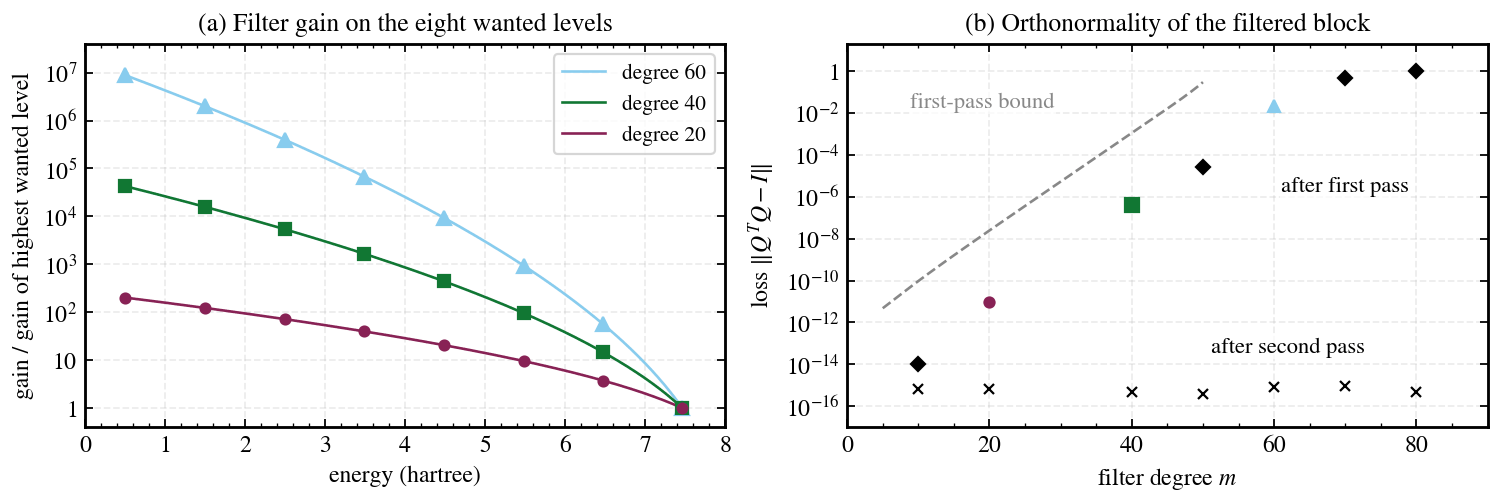

A polynomial filter singles out the low eigenstates of a Hamiltonian by amplifying them, but it does not amplify them equally. Panel (a) shows this for a harmonic oscillator on a one-dimensional grid, filtered with Chebyshev polynomials. Each gain is divided by that of the highest wanted level, so the leftmost marker of a curve gives the full spread of gain, $A$.

Panel (b) measures something else. The eight filtered vectors, columns of a matrix $X$, are orthonormalised in double precision: one forms the Gram matrix $X^TX$, takes its Cholesky factor and uses it to turn $X$ into $Q$. The loss $\|Q^TQ-I\|$ tells how far the new columns are from being orthonormal.

Compare the two panels by colour. In (a), count the decades from the leftmost dark red circle to the leftmost green square. In (b), count them between the markers of the same two colours. The second count is twice the first, and the step from green to light blue repeats the pattern. Hence

$$\text{loss}\propto A^2 .$$

The square enters with the Gram matrix, which stores squared lengths. Let $\kappa$ be the ratio of the longest to the shortest length that $X$ gives to a unit combination of its columns. Rounding disturbs the squared lengths by roughly $u$ times the largest of them, where $u$ is the unit roundoff. Relative to the smallest, this disturbance is of order $u\kappa^2$.

The starting vectors here were chosen to make the link between $\kappa$ and $A$ simple. One was tilted by $60^\circ$ out of the wanted space, halving its wanted part, and all were then mixed; at high degree this gives $\kappa\approx2A$. For degree 40, panel (a) gives $A\approx4\times10^4$, so $\kappa\approx8\times10^4$. With the loss read from the green square in (b),

$$\frac{\text{loss}}{\kappa^2}\approx\frac{4\times10^{-7}}{6.4\times10^{9}}\approx6\times10^{-17}.$$

Double precision has $u=1.1\times10^{-16}$. A ratio of gains and a failure of orthogonality have together revealed the scale of the computer's arithmetic.

The mixing matters: filtered eigenvectors that remain separate differ in length but stay nearly orthogonal, and a large $A$ then does little harm.

The square law also has an upper end. In (b), take half the vertical step from the green square to the light blue triangle and add it above the triangle. This is the law's forecast for degree 70, and it lies above 1; the diamond lies below. Here the rounding error is no longer small beside the shortest squared length, and the outcome depends on its sign: a positive error can leave a loss close to 1, while a sufficiently negative one makes the Cholesky factorisation break down.